The contact conductance between n-type InAs and p-type GaSb is an integral over energy, assembled in Fig. 1a. At each energy, the material with fewer transverse channels sets the limit; transmission and thermal weighting then reduce the count. The kink marks where the limiting material changes.

Raising the InAs doping shifts only the InAs channel line, to the left. Along the dotted line in Fig. 1b, the two heavier dopings nearly coincide: GaSb already limits the current there. The further gain comes from energies below $E_F$, so sampling the integrand at $E_F$ alone would miss it. Peak height times width at half height estimates the area: for the black curve, $1.2\times44\approx53$, or $5\times10^6$ S cm$^{-2}$. The same reading for $10^{17}$ cm$^{-3}$ gives roughly one-ninth of this, with the loss in height outweighing the loss in width.

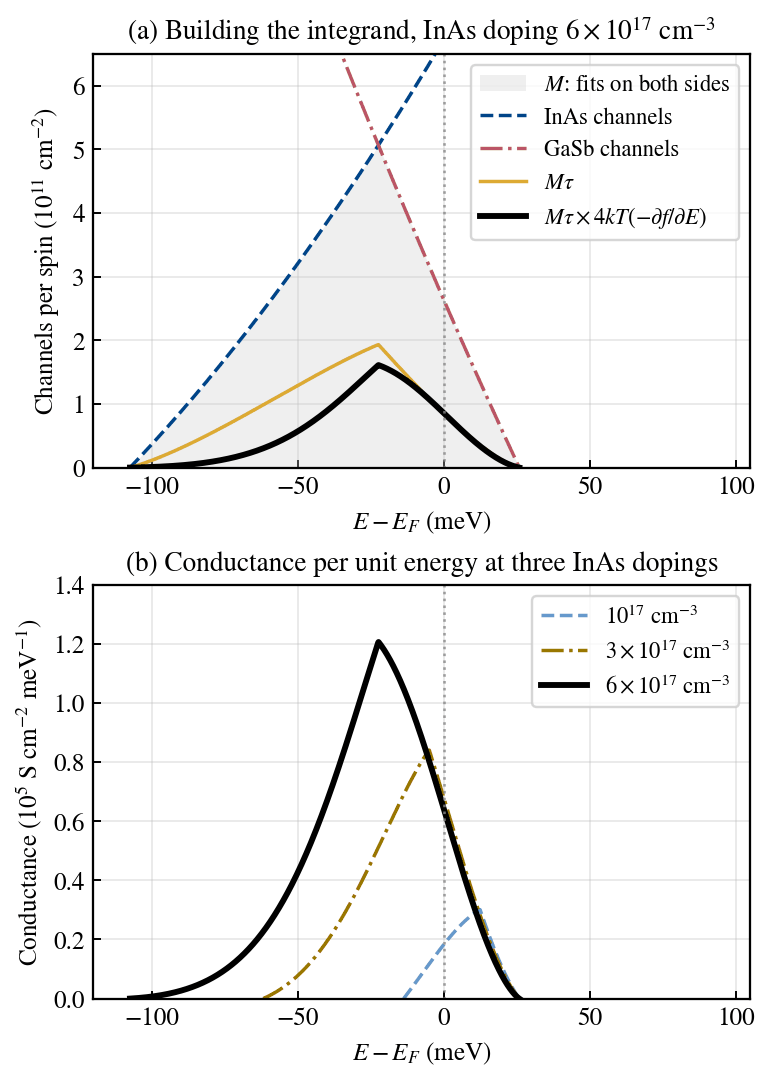

**Figure 1.** Model conductance at 300 K, for GaSb doping $10^{19}$ cm$^{-3}$ and band overlap 0.15 eV. (a) Channels available on both sides, $M$, multiplied by transmission $\tau$ and thermal weight; $f$ is the Fermi function. (b) Resulting integrands. Passage is elastic, $\tau$ is taken at zero transverse momentum, and heavy holes are omitted; absolute values are order-of-magnitude estimates.